\section*{W/C mirrors at 4.5 nm: the semi-infinite assumption}

\textbf{Premises.} Normal incidence, abrupt interfaces, time factor $e^{-i\omega t}$, $n=1-\delta+i\beta$, $k=2\pi/\lambda$. Lowest order in $\delta,\beta$; reflections at the top surface and at the substrate are dropped. The absorber A fills a fraction $\Gamma$ of the period $d$, with $\beta_A>\beta_B>0$. Write $\Delta\beta=\beta_A-\beta_B$, $f=(\delta_A-\delta_B)/\Delta\beta$, $\bar\beta=\beta_B+\Gamma\Delta\beta$.

\textbf{Two waves.} Put $z=0$ at the centre of an A layer and write the field as $a\,e^{i\pi z/d}+b\,e^{-i\pi z/d}$. Keeping first derivatives and the harmonics that couple $a$ and $b$ gives
\begin{equation}
a'=ik(Pa+Qb),\qquad b'=-ik(Pb+Qa),
\end{equation}
\begin{equation}
P=\xi+i\bar\beta,\quad Q=y\bar\beta\,(i-f),\quad
y=\frac{\sin\pi\Gamma}{\pi(\Gamma+\beta_B/\Delta\beta)}<1 .
\end{equation}
The real detuning $\xi$ is set through $d$ at fixed $\lambda$.

\textbf{Where the assumption enters.} The modes vary as $e^{\pm ikSz}$, with $S=\sqrt{P^2-Q^2}$ and $\mathrm{Im}\,S>0$. A semi-infinite stack keeps the decaying mode alone, so
\begin{equation}
r=\frac{S-P}{Q},\qquad \frac{\partial\ln|r|^2}{\partial\xi}=-2\,\mathrm{Re}\,\frac1S .
\end{equation}
The peak therefore needs imaginary $S$:
\begin{equation}
\xi=-fy^2\bar\beta,\quad S=i\bar\beta v,\quad v=\sqrt{(1-y^2)(1+f^2y^2)} .
\end{equation}
Along the peak, $R=|r|^2$ depends on $\Gamma$ through $y$ alone, and
\begin{equation}
\frac{d\ln R}{dy}=\frac{2}{yv}>0 .
\end{equation}
So $y$ must be greatest:
\begin{equation}
\tan\pi\Gamma_0=\pi\left(\Gamma_0+\frac{\beta_B}{\beta_A-\beta_B}\right).
\end{equation}
The right side is positive, hence $0<\Gamma_0<1/2$. At $\Gamma_0$, $(\ln y)''=-\pi^2$, which gives $(\ln R)''=-2\pi^2/v$.

\textbf{Dropping it.} With $N$ periods, $b=0$ at the bottom. Both modes are now needed:
\begin{equation}
r_N=\frac{r(1-\epsilon)}{1-r^2\epsilon},\qquad \epsilon=e^{2ikSNd}.
\end{equation}
To lowest order $kd=\pi$, so at the semi-infinite peak $\epsilon=e^{-2\pi N\bar\beta v}$ is real. The peak detuning moves by order $\epsilon$; since $R$ is stationary there, this changes the peak value in order $\epsilon^2$. To first order,
\begin{equation}
\ln R_N=\ln R-2C\epsilon,\qquad C=1-\mathrm{Re}\,r^2,\quad
r=\frac{fy^2+i(v-1)}{y(i-f)} .
\end{equation}
At $\Gamma_0$, $y$, $v$ and $C$ are stationary, but $\bar\beta$ in the exponent is not: $\epsilon'=-2\pi Nv\Delta\beta\,\epsilon$. Setting the derivative of $\ln R_N$ to zero gives
\begin{equation}
\boxed{\;\Gamma_N-\Gamma_0=\frac{2N\Delta\beta\,v^2C}{\pi}\,e^{-2\pi N\bar\beta v}\;}
\end{equation}
with the right side taken at $\Gamma_0$. Since $R<1$, $C>0$: the first correction calls for more absorber.

\textbf{Size.} Model W/C pair with assumed constants $\delta_A=0.012$, $\beta_A=0.006$, $\delta_B=0.002$, $\beta_B=0.0004$, and $N=400$ (thickness $N\lambda/2=900$ nm).

\begin{center}
\begin{tabular}{ll}
$\Gamma_0$ & 0.2531\\
$R$, semi-infinite & 0.383\\
$\epsilon$ & 0.00541\\
$\Gamma_N-\Gamma_0$, first correction & 0.0092\\
$\Gamma_N-\Gamma_0$, maximising $|r_N|^2$ over $\Gamma,\xi$ & 0.0083
\end{tabular}
\end{center}

The first correction is 3.6\% of $\Gamma_0$. Retuning from $\Gamma_0$ to $\Gamma_N$ raises $\ln R_N$ by $\pi^2(\Gamma_N-\Gamma_0)^2/v$ to leading order, a relative gain in reflectance of 0.073\%.

The maximum moves from $\Gamma_0$ to larger $\Gamma$ as the number of periods falls, while for $N=400$ the curve still lies close to the semi-infinite one. Plotted is the reflectance against $\Gamma$ for the constants of the model pair, with the detuning kept at the semi-infinite peak, $\xi=-fy^2\bar\beta$, for each $\Gamma$.

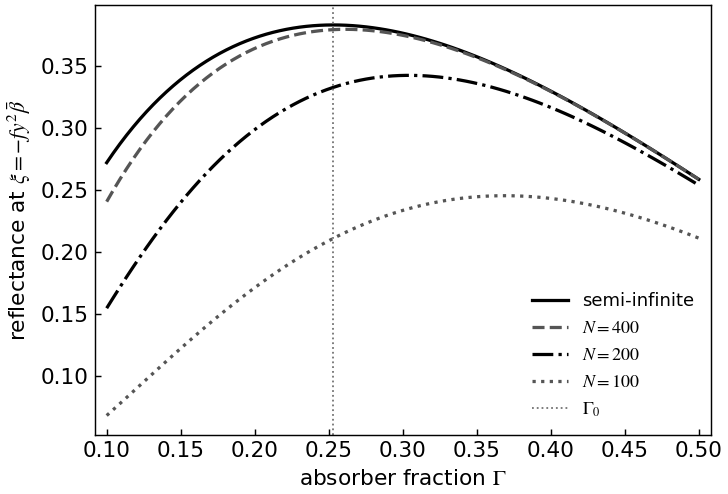

